Impurity correlation factor for vacancy diffusion in the diamond lattice

Result

A substitutional impurity in the diamond lattice changes places with an adjacent vacancy at the rate w₂. The vacancy can instead leave for each of three second neighbours of the impurity at the rate w₃. The correlation factor of the impurity is

f = 3Fw₃/(2w₂ + 3Fw₃).   (1)

The escape factor F is the effective fraction of departures. It is set by the jumps that the vacancy makes after leaving and contains neither w₂ nor w₃. If the vacancy jumps back from a second to a first neighbour at the rate w₄, and all remaining jumps have the rate w₀ of the pure crystal, then

F = (K₀ + K₁α)/(K₀ + K₂α + K₃α²),  α = w₄/w₀,   (2)

with K₀ = 0.5339, K₁ = 0.3550, K₂ = 0.6268 and K₃ = 0.1727. For α = 1 this gives F = 2/3. If also w₂ = w₃, as for a tracer atom of the host, f = 1/2.

Premises and conventions

(a) The lattice is rigid and infinite, with bond length d. Atoms move by nearest-neighbour jumps into vacancies. The jumps form a Markov process, and each rate refers to one jump to one specified site.

(b) No driving force acts. The rates have the tetrahedral symmetry of the impurity site and are alike on both sublattices.

(c) Impurities are isolated, and the fraction X of vacant sites far from them is taken to zero at fixed rates. The impurity then meets one vacancy at a time, and a fresh vacancy arrives with equal probability at each of its four neighbours.

(d) Every jump other than those of rates w₂, w₃ and w₄ has the rate w₀ (four-frequency model).

Equation (1) rests on (a) to (c), and equation (2) on (a) to (d). With Γ the mean number of impurity jumps per unit time, f is defined through the tracer diffusivity D = Γd²f/6, so that uncorrelated jumps have f = 1.

Problem 1. The surroundings of the impurity

Show that a vacancy next to the impurity has three exits besides the exchange, and that it needs at least four jumps to pass from one first neighbour to another while the impurity stays in place.

Solution. Put the impurity at the origin and measure x, y, z along the cube axes in units of a quarter of the cube edge. The bond vectors of its sublattice are

e₁ = (1, 1, 1), e₂ = (1, −1, −1), e₃ = (−1, 1, −1), e₄ = (−1, −1, 1).

They add to zero, and the cosine between any two is −1/3. The other sublattice has the bonds −eⱼ, and each jump changes the sublattice.

The sites eᵢ form the first shell. The neighbours of eᵢ are eᵢ − eⱼ: the origin for j = i, and three sites of the second shell for j ≠ i. These are the three exits. The twelve vectors eᵢ − eⱼ with i ≠ j are all different, so each second-shell site touches one first-shell site, its parent eᵢ. Its other three neighbours are eᵢ − eⱼ + eₖ with k ≠ j. For k = i the squared distance from the origin is 19. For the other two values of k it is 11, and these sites belong to the third shell.

A path between two first-shell sites has an even number of jumps. Two jumps that avoid the origin would require a second-shell site with two parents. Four suffice: for different i, j and k,

eᵢ → eᵢ − eⱼ → eᵢ − eⱼ + eₖ → eₖ − eⱼ → eₖ.

Together with two bonds of the impurity this path closes a six-membered ring.

Problem 2. From one pair of jumps to the whole walk

Let t be the mean cosine of the angle between successive jumps of the impurity, with |t| < 1. Show that

f = (1 + t)/(1 − t).   (3)

Solution. Let nₖ be the unit vector of the kth jump. Directly after this jump the vacancy sits in the direction −nₖ from the impurity, and by the Markov property this arrangement fixes the statistics of all later jumps. The arrangement has a threefold axis along the bond. The mean of the next jump vector is therefore parallel to that axis and equals tnₖ, whatever the earlier history. Averaging in turn over the jumps k + m, k + m − 1, …, k + 1 gives ⟨nₖ·nₖ₊ₘ⟩ = tᵐ.

The displacement after N jumps is R = d(n₁ + … + n_N). Its square contains N diagonal terms and twice N − m products of jumps that lie m steps apart:

⟨R²⟩ = d²[N + 2Σ(N − m)tᵐ],  m = 1, …, N − 1.

As N → ∞, the ratio ⟨R²⟩/(Nd²) tends to 1 + 2t/(1 − t) = (1 + t)/(1 − t). Over a long time τ one has N = Γτ and ⟨R²⟩ = 6Dτ, so this limit is f.

Problem 3. The mean cosine

A vacancy has just left e₁ through one of the three exits, each with equal probability. Let P be the probability that its first return to the first shell is at e₁, and P′ the probability that it is at a specified one of the other three sites. Show that

t = −w₂/(w₂ + 3Fw₃),  F = 1 − P + P′,   (4)

and derive (1).

Solution. The threefold axis makes P′ the same for the three other sites. Write êⱼ = eⱼ/√3. A vacancy at eⱼ is the arrangement left by an impurity jump along −êⱼ, so by Problem 2 the mean of the next jump vector is −têⱼ.

Start with the vacancy at e₁ and consider its first move. With probability w₂/(w₂ + 3w₃) this is the exchange, and the impurity jumps along ê₁. With probability 3w₃/(w₂ + 3w₃) the vacancy leaves, and the impurity waits. If the vacancy returns at eⱼ, the mean jump vector is again −têⱼ. If it does not return, the next jump is made with a fresh vacancy and has mean zero by (c). Hence

−t(w₂ + 3w₃)ê₁ = w₂ê₁ − 3w₃t[Pê₁ + P′(ê₂ + ê₃ + ê₄)].

The four unit vectors add to zero, so the square bracket is (P − P′)ê₁. Collecting the terms in t gives −t[w₂ + 3w₃(1 − P + P′)] = w₂, which is (4). Then

1 + t = 3Fw₃/(w₂ + 3Fw₃),  1 − t = (2w₂ + 3Fw₃)/(w₂ + 3Fw₃),

and their ratio is (1).

With P∞ = 1 − P − 3P′ for the probability of no return,

F = P∞ + (4/3)(3P′).   (5)

This states what makes a departure effective. A permanent loss has weight 1 and a return to the starting site has weight 0. A return elsewhere has weight 4/3, which is one minus the cosine between the two bonds.

For positive F, w₂ and w₃, equation (4) gives −1 < t < 0, so the condition of Problem 2 is met and 0 < f < 1. For w₂/(Fw₃) → 0 the factor f tends to 1. In the opposite limit it approaches 3Fw₃/(2w₂).

Problem 4. A vacancy that cannot get away

In place of (d), let the vacancy be confined to the first three shells. From a second-shell site it jumps to the parent at the rate w₄ and to each of the two third-shell neighbours at the rate w₅. Show that

F = 8w₅/(6w₄ + 9w₅).   (6)

Solution. For fixed j, the three sites eᵢ − eⱼ are joined in pairs by the third-shell sites eᵢ − eⱼ + eₖ. The other two neighbours of such a third-shell site lie at squared distances 16 and 24 and are excluded. By mirror symmetry the vacancy leaves it for either second-shell site with probability 1/2.

Half of the excursions to the third shell thus end where they began and can be left out of the count. The vacancy goes to its parent with probability w₄/(w₄ + w₅), and to another second-shell site with probability w₅/(w₄ + w₅). From the new site it ends at the original parent with probability (1 − P)/2, because P∞ = 0 and the two foreign parents are equivalent. Therefore

(w₄ + w₅)P = w₄ + w₅(1 − P)/2,  so that  1 − P = 2w₅/(2w₄ + 3w₅).

By (5), F = (4/3)(1 − P), which is (6). A pair can therefore diffuse without separating. As w₅ → 0 both F and f vanish: a vacancy that does not reach the third shell moves the impurity back and forth along one bond.

Problem 5. The value F = 2/3

Return to (d). Show that F = 2/3 when w₄ = w₀, for any w₂ and w₃.

Solution. Give each first-shell site the sign σ of its x coordinate, and each second-shell site the sign of its parent. Let u(r) be the mean of σ at the first-shell site that a vacancy starting at r reaches first, counting zero if it reaches none. On the first shell u = σ, and at the origin we set u = 0. A nearest-neighbour walk in three dimensions is transient (Pólya's theorem), so u vanishes at infinity. The mean of u over the exits of e₁ is P + P′(1 − 1 − 1) = P − P′. By (4),

3F = Σ(1 − u), summed over the three exits of e₁.   (7)

Define the operator L of the perfect lattice by Lu(r) = Σ[u(r) − u(r′)], summed over the four neighbours r′ of r. From the second shell outward, u is the rate-weighted mean of its values at the neighbours. On the second shell this reads α(σ − u) = Σ[u − u(r′)], summed over the three outer neighbours. It follows that

Lu = 0 at the origin and beyond the second shell,
Lu = (1 + 3F)σ on the first shell,
Lu = (α − 1)(σ − u) on the second shell.   (8)

At the origin the four signs cancel. On the first shell the term 1 comes from the bond to the origin and the term 3F from (7).

Let g(r, r′) be the lattice Green function, which vanishes at infinity and has Lg = 1 at r = r′ and Lg = 0 elsewhere. It is symmetric in its two sites and has the symmetry of the lattice. By the maximum principle, a function that vanishes at infinity is fixed by its sources Lu, so u is the sum of g weighted with the sources (8).

Write g₀, g₁ and g₂ for coincident sites, first neighbours and second neighbours. The defining equation at the source and at one of its neighbours gives

4(g₀ − g₁) = 1,  4g₁ = g₀ + 3g₂,  and hence  g₀ − g₂ = 1/3.

Define φ₁(r) = Σσ(r′)g(r, r′), summed over the first shell. First-shell sites are second neighbours of one another, so φ₁(e₁) = g₀ + g₂ − 2g₂ = 1/3. For α = 1 the second shell carries no source, and u = (1 + 3F)φ₁. The condition u(e₁) = 1 gives 1 + 3F = 3, that is, F = 2/3.

Equation (1) then becomes f = w₃/(w₂ + w₃). For a tracer of the host all rates are equal, so t = −1/3 and f = 1/2.

Problem 6. The escape factor for any return rate

Derive (2) under (d), and show that F falls steadily from 1 to 0 as α rises from 0 to ∞.

Solution. Divide the second shell into the set A of eight sites with x = ±2 and the set B of four sites with x = 0. The exits of e₁ are (2, 2, 0) and (2, 0, 2) in A and (0, 2, 2) in B. The symmetry operations that keep or reverse the x axis keep or reverse σ, and they connect all sites of a set. We may therefore write u = σ(1 − v_A) on A and u = σ(1 − v_B) on B, and (7) becomes 3F = 2v_A + v_B.

Define φ_A and φ_B like φ₁, as signed sums of g over A and over B. All three functions vanish at the origin, where the signs cancel. By (8),

u = (1 + 3F)φ₁ + (α − 1)(v_Aφ_A + v_Bφ_B).   (9)

Let φ_A(B) denote the value of φ_A at a positive site of B, and likewise for the other pairs, with the label 1 for the first shell. The symmetry of g and the sizes of the sets give

φ_A(1) = 2φ₁(A),  φ_B(1) = φ₁(B),  φ_A(B) = 2φ_B(A).

To find these values, take the Fourier transform with the phases exp(iθ·r/2), and put cᵢ = cos θᵢ. The bond sum γ = Σexp(iθ·eⱼ/2) has |γ|² = 4 + 4(c₁c₂ + c₂c₃ + c₃c₁). The transforms G and G′ of g on the sublattice of the source and on the other one obey 4G − γG′ = 1 and 4G′ − γ*G = 0, where the star is the complex conjugate. Thus G = 4/(16 − |γ|²), and for two sites of one sublattice

g(r, r′) = ⟨exp[iθ·(r − r′)/2]/Δ⟩,  Δ = 3 − c₁c₂ − c₂c₃ − c₃c₁.   (10)

Here the brackets denote the average over each θᵢ from −π to π.

Since Δ is even in each θᵢ, this g is even in each component of r − r′. The reflection z → −z fixes (2, 2, 0) and exchanges the positive and negative sites of B. Hence φ_B(A) = 0, and so φ_A(B) = 0.

The signed sum of the phases over B is −4 sin θ₂ sin θ₃. Summing (10) with signs over all pairs of sites of B gives 4φ_B(B) = 16b, with b = ⟨sin²θ₂ sin²θ₃/Δ⟩. The average of 1/(U − W cos θ₁) over θ₁ is 1/√(U² − W²) for U > |W|, so

b = (1/π²) ∫∫ sin²θ₂ sin²θ₃ dθ₂ dθ₃/√[(3 − c₂c₃)² − (c₂ + c₃)²] = 0.08797,

with both integrals running from 0 to π.

Put a = φ₁(A), and apply L at e₁ to each of the three functions.

For φ_B: 4φ_B(1) − φ_B(B) = 0, so φ₁(B) = φ_B(1) = b.
For φ_A: 4φ_A(1) − 2φ_A(A) = 0, so φ_A(A) = 4a.
For φ₁: 4/3 − 2a − b = 1, so a = 1/6 − b/2 = 0.1227.

Equation (9), evaluated on A and on B, now reads

1 − v_A = (1 + 3F)a + 4a(α − 1)v_A,
1 − v_B = (1 + 3F)b + 4b(α − 1)v_B.

With M_A = 1 + 4a(α − 1) and M_B = 1 + 4b(α − 1), these give v_A = (1 − a − 3Fa)/M_A and v_B = (1 − b − 3Fb)/M_B. Inserting them into 3F = 2v_A + v_B and solving for F yields

3F = [2(1 − a)M_B + (1 − b)M_A]/(M_A M_B + 2aM_B + bM_A).

Expansion in powers of α gives (2), with

K₀ = 1 − 2a − 3b + 4ab,  K₁ = (4a + 8b)/3 − 4ab,
K₂ = 4a + 4b − 20ab,  K₃ = 16ab.

The derivative dF/dα has a squared denominator and the numerator K₀(K₁ − K₂) − 2K₀K₃α − K₁K₃α². This is negative, because all four constants are positive and K₁ < K₂. So F falls from 1 at α = 0, passes 2/3 at α = 1, and tends to zero as K₁/(K₃α). The condition for F = 2/3 in this model is therefore w₄ = w₀, whether or not w₃ equals w₄.

The steady fall of F with α carries over to the correlation factor through (1), as the plot of F and of f at the fixed ratios w₂/w₃ = 1/5, 1 and 5 shows. The single curve of F serves for all three ratios and crosses 2/3 at α = 1, where the curve of f for w₂ = w₃ passes through the tracer value 1/2. A faster return and a faster exchange both lower f, and for large α all the curves tend to zero.

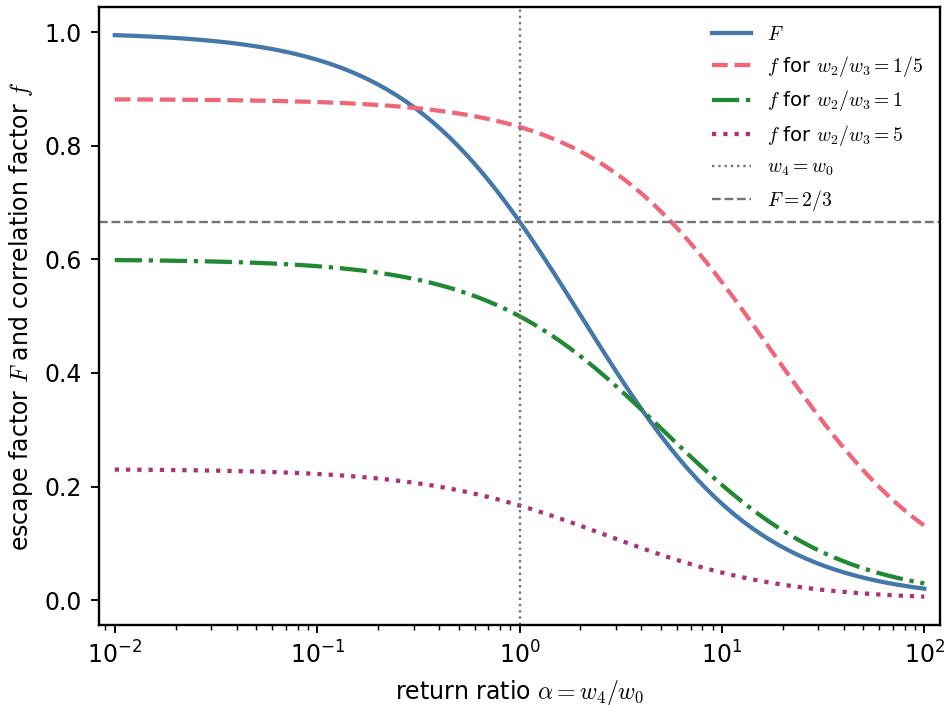

Problem 7. The diffusivity

Under (d), let the impurity–vacancy pairs be in equilibrium with the free vacancies, and let D₀ be the tracer diffusivity of the host due to the same vacancies. Show that

D₀/D = w₃/(2αw₂) + 1/(3αF),   (11)

and that D/D₀ < 3K₁/K₃ = 6.17.

Solution. From the second shell outward the jumps have the rate w₀ in both directions, so each site there is vacant with probability X. Detailed balance between the first and second shells makes a first-shell site vacant with probability Xw₄/w₃. The binding energy E_b, positive for attraction, is defined by w₄/w₃ = exp(E_b/k_BT), with T the temperature and k_B Boltzmann's constant.

The impurity has four neighbours, so Γ = 4X(w₄/w₃)w₂ and

D = (2/3)Xd²(w₄/w₃)w₂f.   (12)

Equal rates and f = 1/2 give D₀ = Xd²w₀/3, and so

D/D₀ = 2α(w₂/w₃)f.   (13)

Inserting (1) and taking the reciprocal gives (11). At fixed w₀, w₃ and w₄, equations (1) and (12) also give ∂ ln D/∂ ln w₂ = f. When f is small, a faster exchange therefore changes D little. As w₂ → ∞, the ratio D/D₀ rises to 3αF, which contains neither w₂ nor w₃.

The derivative of αF has the numerator K₀² + 2K₀K₁α + (K₁K₂ − K₀K₃)α², which is positive because K₁K₂ > K₀K₃. Hence 3αF stays below its limit 3K₁/K₃ for α → ∞. Under (a) to (c), a larger ratio D/D₀ requires some further rate to differ from w₀.

Problem 8. Tin in silicon at 1100 °C

Model tin in silicon as a substitutional impurity that obeys (a) to (d), with the pairs in equilibrium. Take wₙ = ν exp(−Eₙ/k_BT), with the assumed, temperature-independent barriers E₀ = 0.5 eV, E₂ = 0.7 eV, E₃ = 0.9 eV and E₄ = 0.4 eV. Assume for the common prefactor ν the Debye frequency k_BΘ/h, where h is Planck's constant and Θ = 645 K for silicon (compiled value, Råsander 2015). All results belong to this model and not to the real material.

Show that f = 0.114 and D/D₀ = 2.87. Find how these depend on the exchange barrier, and what correlation adds to the activation energy of D.

Solution. At T = 1373 K one has k_BT = 0.1183 eV. With ν = 1.34 × 10¹³ s⁻¹ the rates are

w₀ = 1.96 × 10¹¹ s⁻¹,  w₂ = 3.62 × 10¹⁰ s⁻¹,
w₃ = 6.69 × 10⁹ s⁻¹,  w₄ = 4.57 × 10¹¹ s⁻¹.

The prefactor cancels from everything that follows. The binding energy is E_b = E₃ − E₄ = 0.50 eV, so a site next to the tin atom is vacant 68.4 times as often as a distant site.

The two ratios that enter are α = 2.33 and w₂/w₃ = 5.42. Equation (2) gives F = 0.464, equation (4) gives t = −0.796, and equation (1) gives f = 0.114. By (13), D/D₀ = 2.87. Setting F = 2/3 in spite of α ≠ 1 would have given f = 0.156.

Changing E₂ leaves F as it is. With three further assumed exchange barriers the results are:

E₂ = 0.5 eV: w₂/w₃ = 29.4, f = 0.0232, D/D₀ = 3.17
E₂ = 0.7 eV: w₂/w₃ = 5.42, f = 0.114, D/D₀ = 2.87
E₂ = 0.9 eV: w₂/w₃ = 1, f = 0.411, D/D₀ = 1.91
E₂ = 1.1 eV: w₂/w₃ = 0.184, f = 0.791, D/D₀ = 0.679

Lowering E₂ from 0.7 eV to 0.5 eV multiplies the jump frequency Γ by 5.42 but the diffusivity by 1.10. The limit of D/D₀ for infinitely fast exchange is 3αF = 3.24.

Define the activation energy of a quantity Y as −d ln Y/dβ, with β = 1/(k_BT). From (1),

d ln f = (1 − f) d ln(Fw₃/w₂).

Here ln(w₃/w₂) = −β(E₃ − E₂) and ln α = β(E₀ − E₄). Equation (2) gives the slope

s = d ln F/d ln α = K₁α/(K₀ + K₁α) − (K₂α + 2K₃α²)/(K₀ + K₂α + K₃α²) = −0.530.

For E₂ = 0.7 eV the activation energy of f is therefore

E_f = (1 − f)[E₃ − E₂ − s(E₀ − E₄)] = 0.224 eV.

By (13), the activation energy of D minus that of D₀ is E₂ − E₀ − E_b + E_f = −0.076 eV. The jump frequency contributes −0.30 eV to this difference, and correlation the remainder.

Neither f nor D/D₀ contains X. A uniform excess of vacancies during an anneal, as long as (c) and the pair equilibrium hold, multiplies D in (12) by the same factor as X and leaves the correlation factor of the model tin atom at f = 0.114.